\section*{Germanium enrichment at the crests of a strained alloy ripple}

\textbf{Problem.} A Si$_{1-x}$Ge$_x$ film, coherent on Si, has the surface $h=A\cos kz$. Find the excess germanium fraction $\Delta x$ of its surface layer at a crest, its limits and crossovers, and its value for $x=$ 0.4, a period of 100 nm and 600 $^\circ$C.

\textbf{Premises.} Film and substrate are linear elastic and isotropic with the same Young modulus $E$ and Poisson ratio $\nu$; $M=E/(1-\nu)$. The stress-free lattice expands by $\eta x$ relative to Si. Tension is positive, so the flat film carries the biaxial stress $\sigma_0=-M\eta x$. The valleys stay inside the film. The surface layer is an ideal solution with volume $\Omega$ per atom, and is thin against every length of the ripple. It exchanges Si for Ge with a flat surface of composition $x$, while the film beneath keeps composition $x$. Surface energy is independent of composition, and surface stress is zero.

\subsection*{(a) Stress at the crest}

Let $y$ be the outward normal of the flat surface. In plane strain, take the Airy function
\begin{equation}
\phi=\sigma_0\Big[\frac{y^2}{2}-A\,y\,e^{ky}\cos kz+\frac{A^2}{4}(1+2ky)e^{2ky}\cos 2kz\Big],
\end{equation}
with $\sigma_{zz}=\phi_{yy}$, $\sigma_{yy}=\phi_{zz}$, $\sigma_{zy}=-\phi_{zy}$. It is biharmonic, and its ripple terms decay into the solid. Through order $(kA)^2$ it meets the traction-free conditions $\sigma_{zy}=h'\sigma_{zz}$ and $\sigma_{yy}=h'\sigma_{zy}$ on $y=h$. At the crest,
\begin{equation}
\sigma_{zz}=\sigma_0(1-r),\qquad r=2kA+O\big((kA)^3\big).
\end{equation}
The strain along the ridge is fixed, so the stress along it changes by $-\nu r\sigma_0$. The trace of the stress therefore changes by $-(1+\nu)r\sigma_0=(1+\nu)M\eta x r$.

\subsection*{(b) Exchange equilibrium}

Extra germanium $\Delta x$ in the layer, held to the in-plane strain beneath it, adds $-M\eta\,\Delta x$ to both in-plane stresses. This is the layer's elastic reaction. The exchange potential is $k_BT\ln[x_s/(1-x_s)]-\Omega\eta\,\mathrm{tr}\,\sigma$ plus a constant, with $x_s=x+\Delta x$. Equating it to that of the flat surface gives
\begin{equation}
\ln\frac{x_s(1-x)}{x(1-x_s)}+\Lambda\,\Delta x=\frac{1+\nu}{2}\Lambda x r,
\qquad \Lambda=\frac{2\Omega M\eta^2}{k_BT}.
\end{equation}
With $S=\Lambda x(1-x)$, expansion to second order in $r$ gives
\begin{equation}
\Delta x=\delta+\frac{(1-2x)\,\delta^2}{2x(1-x)(1+S)},\qquad
\delta=\frac{(1+\nu)x r}{2}\,\frac{S}{1+S}.
\end{equation}
For $r=2kA$ and $S\to0$, where the reaction drops out,
\begin{equation}
\boxed{\;\delta_0=\frac{2(1+\nu)E\eta^2\Omega\,x^2(1-x)\,kA}{(1-\nu)k_BT}\;}
\end{equation}

\subsection*{(c) Dimensional analysis}

The quantities $E,\Omega,k_BT,k,A$ involve two independent dimensions, energy and length, and so form three groups: $kA$, $E\Omega/k_BT$ and $\Omega k^3$. The last is absent, because the stress depends on shape through $kA$ and $\Omega$ enters as a factor of energy density. In $\delta$, the parameters $E,\Omega,\eta$ and $T$ act through $S$, apart from the explicit factor $1+\nu$.

\subsection*{(d) Regimes and crossovers}

\textbf{Stiffness, atomic volume, misfit, temperature.} For small slope,
\begin{equation}
\delta=(1+\nu)x\,kA\times
\begin{cases}
S(1-S+\dots), & S\ll1,\\
1-1/S+\dots, & S\gg1.
\end{cases}
\end{equation}
Small $E$, $\Omega$, $\eta$ or large $T$ gives the first line, with $\delta\propto E\Omega\eta^2/T$. The opposite limits give a plateau free of all four. The crossover $S=1$ lies at
\begin{equation}
T^*=\frac{2\Omega M\eta^2x(1-x)}{k_B},\qquad
\eta^*=\sqrt{\frac{k_BT}{2\Omega Mx(1-x)}}.
\end{equation}

\textbf{Poisson ratio.} At fixed $E$, $\delta_0$ carries $(1+\nu)/(1-\nu)$. This is $1+2\nu+\dots$ for small $\nu$ and $3-8\zeta+\dots$ for $\nu=\tfrac12-\zeta$. It rises steadily between these ends, without a crossover.

\textbf{Composition.} At the two ends,
\begin{equation}
\frac{\delta}{(1+\nu)kA}=
\begin{cases}
\Lambda x^2[1-(1+\Lambda)x+\dots], & x\to0,\\
\Lambda v[1-(2+\Lambda)v+\dots], & v=1-x\to0.
\end{cases}
\end{equation}
The regimes meet at the maximum, where $3x-2=\Lambda x(1-x)^2$. This gives $x=2/3$ for $\Lambda\to0$ and a larger $x$ for $\Lambda>0$.

\textbf{Slope.} For small $kA$, $\delta\propto kA$, and the leading correction is the $\delta^2$ term of (b), since $r$ has no quadratic term. For $kA\to\infty$ the crest stands many ridge widths above the base. The tractions across the base are self-equilibrated, so by Saint-Venant's principle $r\to1$. Then $\delta$ tends to
\begin{equation}
\delta_\infty=\frac{(1+\nu)x}{2}\frac{S}{1+S},
\end{equation}
with the same $\delta^2$ correction. The linear law meets this plateau at $kA=\tfrac12$, that is, at $A^*=\lambda/4\pi$ for period $\lambda=2\pi/k$.

\subsection*{(e) Numbers}

The model alloy has assumed parameters $E=$ 150 GPa, $\nu=$ 0.25, $\eta=$ 0.042, $\Omega=$ 0.021 nm$^3$ and $A=$ 1 nm. All results below are the model's.

\begin{center}
\begin{tabular}{ll}
Slope $kA$ & 0.0628 \\
Coupling $\Lambda$ & 1.23 \\
Reaction parameter $S$ & 0.295 \\
$\delta_0$, reaction neglected & 0.927 percentage points \\
$\delta$, reaction included & 0.716 percentage points \\
$\Delta x$ with the $\delta^2$ term & 0.717 percentage points \\
Crossover temperature $T^*$ & 258 K \\
Crossover misfit $\eta^*$ & 0.0773 \\
Crossover amplitude $A^*$ & 7.96 nm \\
Composition of largest $\delta$ & 0.693
\end{tabular}
\end{center}

Here $S<1$ and $kA<\tfrac12$, so the ripple lies on the weak-coupling, small-slope side of both crossovers. Since $\Lambda<4$ and $x(1-x)\le\tfrac14$, $S$ stays below 1 for every composition at this temperature. The reaction divides $\delta_0$ by $1+S=$ 1.29, so the crest enrichment is 0.716 rather than 0.927 percentage points.

The composition step of (d), in which the two end regimes meet at a maximum, is plotted here as $\delta$ and $\delta_0$ against $x$, with 600 $^\circ$C, a period of 100 nm, $A=$ 1 nm and the assumed $E$, $\nu$, $\eta$ and $\Omega$ held fixed. Both curves vanish at pure Si and pure Ge. Between these ends the elastic reaction lowers the enrichment at every composition and moves its maximum from $x=2/3$ to $x=$ 0.693.

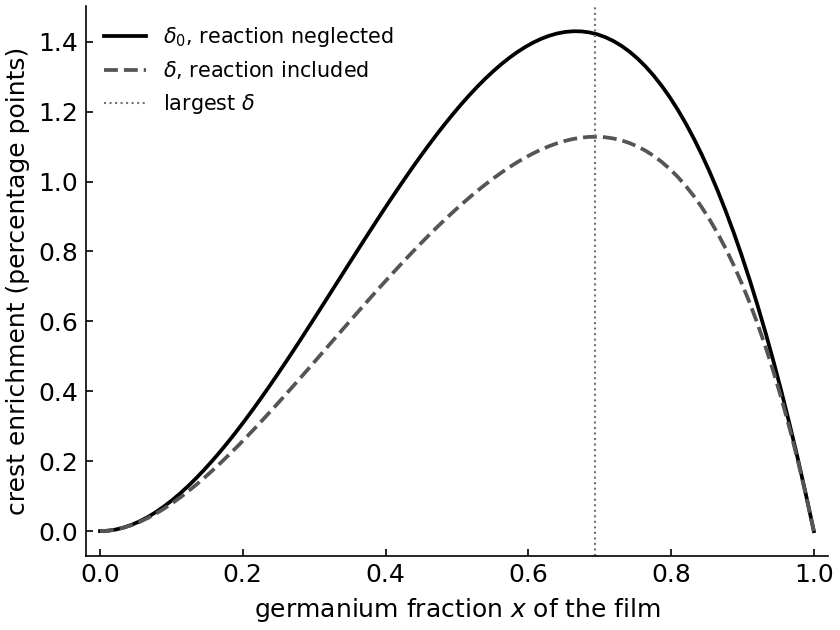

